# Crossover from reaction to diffusion control in silicon oxidation

## Statement

A flat silicon surface, bare at time $t=0$, oxidises at constant temperature and gas pressure. Gas transfer is fast, the oxidant crosses the oxide by steady diffusion, and it is consumed at the oxide–silicon interface by an irreversible first-order reaction. The oxide thickness $x$ then obeys

$$x^2+Ax=Bt,\qquad A=\frac{2D}{k},\qquad B=\frac{2DC^*}{N}.$$

The resistances of diffusion and reaction are equal at the thickness $x_c$, reached at the time $t_c$:

$$x_c=\frac{A}{2}=\frac{D}{k},\qquad t_c=\frac{3A^2}{4B},\qquad \left.\frac{dx}{dt}\right|_{x_c}=\frac{1}{2}\,\frac{B}{A}.$$

The growth rate at the crossover is half its initial value $B/A$.

Let $L=B/A$ be the linear rate constant. If $B\propto e^{-E_B/k_BT}$ and $L\propto e^{-E_L/k_BT}$, then

$$A\propto e^{(E_L-E_B)/k_BT},\qquad t_c\propto e^{(2E_L-E_B)/k_BT}.$$

For $0<E_B<E_L$, a rise in temperature raises $B$ but lowers $A$, $x_c$ and $t_c$.

## Conventions

| Symbol | Meaning |
|---|---|
| $x$ | thickness of the oxide, not of the silicon consumed |
| $D$ | diffusion coefficient of the oxidant in the oxide |
| $k$ | rate constant of the interface reaction, a velocity |
| $C^*$ | oxidant concentration in oxide in equilibrium with the gas |
| $C_i$ | oxidant concentration in the oxide at the silicon interface |
| $N$ | oxidant molecules consumed per volume of oxide formed |
| $F$ | oxidant flux toward the silicon, per area and time |
| $k_B$ | Boltzmann constant |

In steam the oxidant is counted as H₂O molecules. The overall reaction consumes two H₂O molecules for each SiO₂ unit formed, which makes $N$ twice the number density of SiO₂ units in the oxide. A resistance is a concentration difference divided by the flux it drives.

## Model system

The setting is a (111) silicon surface in steam at 1100 °C. The rate constants are specified at a reference temperature of 1000 °C and carried to the process temperature $T$ by Arrhenius laws. The steam pressure is the same at both temperatures. The subscript 0 marks the reference temperature $T_0$.

The following parameters are assumed:

- $A_0$ = 200 nm
- $B_0$ = 80 nm²/s
- $E_B$ = 0.8 eV
- $E_L$ = 2.0 eV

They give a linear rate constant $L_0=B_0/A_0$ of 0.400 nm/s. All numerical results below belong to this model.

## An attempt that goes wrong

**This attempt is wrong. Its second step contains the error, and its answers are false for the model.**

*Step 1.* The parabolic rate constant at the process temperature is

$$B(T)=B_0\exp\left[-\frac{E_B}{k_B}\left(\frac1T-\frac1{T_0}\right)\right],$$

which gives 136 nm²/s.

*Step 2.* Both $A=2D/k$ and $B=2DC^*/N$ contain $D$ in the numerator. Since $B$ rises with temperature, $A$ rises with it in the same proportion:

$$A_w(T)=A_0\,\frac{B(T)}{B_0}.$$

This gives 340 nm.

*Step 3.* The crossover thickness is $A_w/2$, or 170 nm. The crossover time is $t_w=3A_w^2/(4B)$, or 638 s.

**Wrong answer:** at 1100 °C the crossover lies at 170 nm and is reached after 638 s.

## The symptom

The growth rate of the bare surface exposes the error. With the wrong $A_w$ it is

$$\frac{B(T)}{A_w(T)}=\frac{B_0}{A_0}=L_0.$$

The attempt therefore predicts an initial rate of 0.400 nm/s at 1100 °C, the same as at 1000 °C. This contradicts the model, whose linear rate constant has the activation energy $E_L$ = 2.0 eV. Between the two temperatures that energy multiplies the initial rate by

$$r=\frac{L(T)}{L_0}=\exp\left[-\frac{E_L}{k_B}\left(\frac1T-\frac1{T_0}\right)\right],$$

which equals 3.77. A second sign is that $E_L$ enters none of the three steps, although $A=B/L$ depends on it.

## The faulty line

The faulty line is $A_w(T)=A_0B(T)/B_0$. Division of the two definitions gives

$$\frac{A}{B}=\frac{N}{kC^*}.$$

Thus $A$ and $B$ change in the same proportion if and only if $kC^*/N$ stays constant. This quantity is the linear rate constant $L$, and in the model it rises with temperature. The attempt gave $A=B/L$ the whole change of $B$ and left out the change of $L$ in the denominator.

The correct line is

$$A(T)=\frac{B(T)}{L(T)}=A_0\,\frac{B(T)}{B_0}\,\frac{L_0}{L(T)}=\frac{A_w(T)}{r}.$$

## Mended derivation

### Flux and resistances

Fast gas transfer holds the outer surface of the oxide at the concentration $C^*$. Steady diffusion through the thickness $x$ and the first-order reaction carry the same flux:

$$F=\frac{D(C^*-C_i)}{x}=kC_i.$$

The second equality gives the interface concentration

$$C_i=\frac{C^*}{1+kx/D}.$$

Hence

$$F=\frac{C^*}{x/D+1/k}.$$

The concentration drop across the oxide, divided by the flux, is $(C^*-C_i)/F=x/D$. The concentration that drives the reaction, divided by the flux, is $C_i/F=1/k$. These are the diffusion resistance and the reaction resistance, and they add in series.

They are equal when $x/D=1/k$, so $x_c=D/k$. At this thickness $C_i=C^*/2$: half of the available concentration drives diffusion and half drives the reaction.

### Growth law

Each volume of new oxide consumes $N$ oxidant molecules, so the thickness grows at the rate $F/N$. With the definitions of $A$ and $B$,

$$\frac{dx}{dt}=\frac{C^*/N}{x/D+1/k}=\frac{B}{A+2x}.$$

Separation of the variables and integration from the bare surface give

$$\int_0^x(A+2x')\,dx'=Bt\quad\Longrightarrow\quad x^2+Ax=Bt.$$

The positive root is

$$x(t)=\frac A2\left(\sqrt{1+\frac{4Bt}{A^2}}-1\right).$$

### Thickness, time and rate at the crossover

Since $A=2D/k$, the crossover thickness $D/k$ equals $A/2$. Its insertion into the growth law gives

$$t_c=\frac1B\left(\frac{A^2}{4}+\frac{A^2}{2}\right)=\frac{3A^2}{4B}.$$

The first term in the bracket comes from diffusion and the second from the reaction. Diffusion therefore accounts for one third of the elapsed time and the reaction for two thirds, although the two resistances are equal at the end. The diffusion resistance grew from zero to its final value, while the reaction resistance was constant.

The rate at $x=A/2$ is $B/(A+A)=L/2$, half of the initial $L=B/A$.

The local growth exponent follows from the same law:

$$\frac{d\ln x}{d\ln t}=\frac{t}{x}\,\frac{dx}{dt}=\frac{A+x}{A+2x}.$$

It tends to 1 as $x/A\to0$ and to $1/2$ as $x/A\to\infty$. At the crossover it is $3/4$, midway between these limits.

### Temperature dependence

From $A=B/L$ and the two Arrhenius laws,

$$\frac{d\ln A}{dT}=\frac{E_B-E_L}{k_BT^2}.$$

The sign of $E_B-E_L$ decides whether $A$ rises or falls. A positive $E_B$ alone leaves that sign open. In the model $E_B<E_L$, so $A$ falls as the temperature rises.

The crossover time can be written as $t_c=3B/(4L^2)$. It contains $B$ once and $L$ twice, which gives the exponent $(2E_L-E_B)/k_BT$ in the statement.

The microscopic constants show where the difference comes from. Let $D$ and $k$ have the activation energies $E_D$ and $E_k$, let $C^*\propto e^{-H/k_BT}$ at fixed steam pressure, and let $N$ be constant. Then $B=2DC^*/N$ and $L=kC^*/N$ give

$$E_B=E_D+H,\qquad E_L=E_k+H,\qquad E_L-E_B=E_k-E_D.$$

The solution enthalpy $H$ cancels from the temperature dependence of $A$. What remains is the competition between diffusion and reaction. In the model $E_k$ exceeds $E_D$ by 1.20 eV, so heating speeds up the reaction by a larger factor than diffusion. The reaction resistance then falls by the larger factor, and a thinner oxide suffices to match it.

### Result for the setting

At 1100 °C the linear rate constant is 1.51 nm/s, and $A=B/L$ is 90.2 nm. The crossover therefore lies at 45.1 nm and is reached after 44.8 s. The growth rate there is 0.754 nm/s.

The course of the oxidation follows from the growth law in the scaled thickness $y=x/x_c$:

$$t=t_c\,\frac{y^2+2y}{3},\qquad \frac{dx}{dt}=\frac{L}{1+y}.$$

The share of diffusion in the total resistance is $y/(1+y)$. At 1100 °C the model gives:

| $x/x_c$ | $x$ (nm) | $t$ (s) | $dx/dt$ (nm/s) | Diffusion share |
|---|---|---|---|---|
| 0 | 0 | 0 | 1.51 | 0 |
| 1/2 | 22.5 | 18.7 | 1.01 | 1/3 |
| 1 | 45.1 | 44.8 | 0.754 | 1/2 |
| 2 | 90.2 | 120 | 0.503 | 2/3 |
| 4 | 180 | 359 | 0.302 | 4/5 |

## Size of the error

The correct line $A=A_w/r$ fixes the error in closed form:

$$\frac{x_w}{x_c}=r,\qquad \frac{t_w}{t_c}=r^2,$$

where $x_w=A_w/2$. The time carries the square because $t_c$ is proportional to $A^2$ at given $B$, and the attempt has the correct $B$.

| Quantity | 1000 °C | 1100 °C, mended | 1100 °C, wrong |
|---|---|---|---|
| $B$ (nm²/s) | 80 | 136 | 136 |
| $A$ (nm) | 200 | 90.2 | 340 |
| Initial rate (nm/s) | 0.400 | 1.51 | 0.400 |
| Crossover thickness (nm) | 100 | 45.1 | 170 |
| Crossover time (s) | 375 | 44.8 | 638 |

The wrong crossover thickness is too large by a factor of 3.77, and the wrong time by a factor of 14.2. The direction of change is wrong too: from 1000 °C to 1100 °C the crossover thickness falls, whereas the attempt makes it rise.

The two curves cross at the reference temperature of 1000 °C, the only temperature at which the attempt gives the right crossover thickness. Plotted against the process temperature are the mended $x_c$, which falls throughout, and the wrong $x_w$, which rises throughout. The parameters held fixed are $A_0$ = 200 nm, $B_0$ = 80 nm²/s, $E_B$ = 0.8 eV and $E_L$ = 2.0 eV.

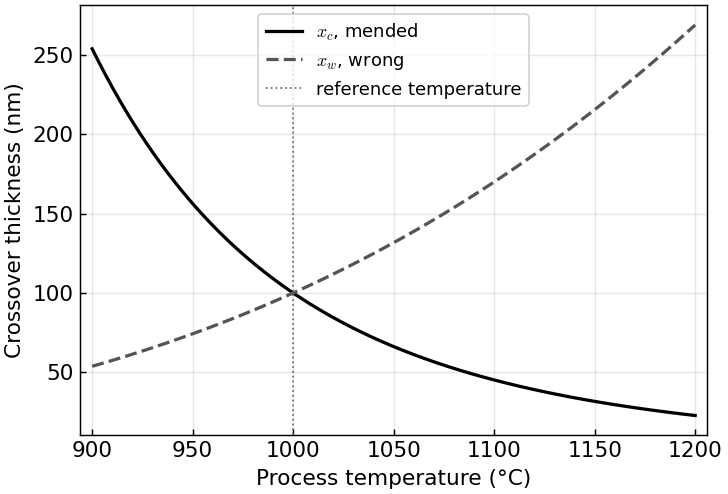

Two consequences follow for a process planned with the wrong values.

**Wrong assignment of the controlling step.** At the thickness $x_w$ the attempt declares the two resistances equal. Their true ratio is

$$\frac{x_w/D}{1/k}=\frac{x_w}{x_c}=r,$$

so the diffusion resistance is 3.77 times the reaction resistance there.

**Wrong thickness.** Suppose that the oxidation runs for the time $t_w$ in order to grow the thickness $x_w$. The scaled growth law gives $y^2+2y=3t_w/t_c=3r^2$, and therefore

$$x(t_w)=x_c\left(\sqrt{1+3r^2}-1\right).$$

The oxide grown is 253 nm thick instead of the planned 170 nm. The ratio of these thicknesses is smaller than the ratio of the crossover times.

## Oxide present at the start

Let the surface carry an oxide of thickness $x_i<x_c$ at $t=0$, with the same $D$ as the oxide grown later. The crossover thickness is unchanged, since the resistances depend on the present thickness alone. The time to reach it becomes

$$t_c'=\frac1B\int_{x_i}^{A/2}(A+2x)\,dx=\frac{3A^2}{4B}-\frac{x_i^2+Ax_i}{B}.$$

For a starting oxide of 20 nm at 1100 °C, the model gives 28.6 s. The rate at the crossover is still $L/2$. It is half the rate of a bare surface, but more than half the rate at the start of this run, because the starting oxide has already lowered that rate to $B/(A+2x_i)$.

## Where fast gas transfer enters

Let the gas supply the flux $F=h_g(C^*-C_o)$, where $C_o$ is the oxidant concentration just inside the outer oxide surface and $h_g$ is a transfer coefficient referred to concentrations in the oxide. Elimination of $C_o$ and $C_i$ gives three resistances in series:

$$F=\frac{C^*}{1/h_g+x/D+1/k}.$$

The growth law keeps its form with the same $B$, but now

$$\frac A2=\frac Dk+\frac D{h_g}.$$

The diffusion and reaction resistances are still equal at $x=D/k$, which is now smaller than $A/2$. The rate still falls to half its initial value at $x=A/2$, where the diffusion resistance equals the sum of the other two. In the limit $h_g/k\to\infty$ the two thicknesses coincide, and the crossover has all the properties given in the statement.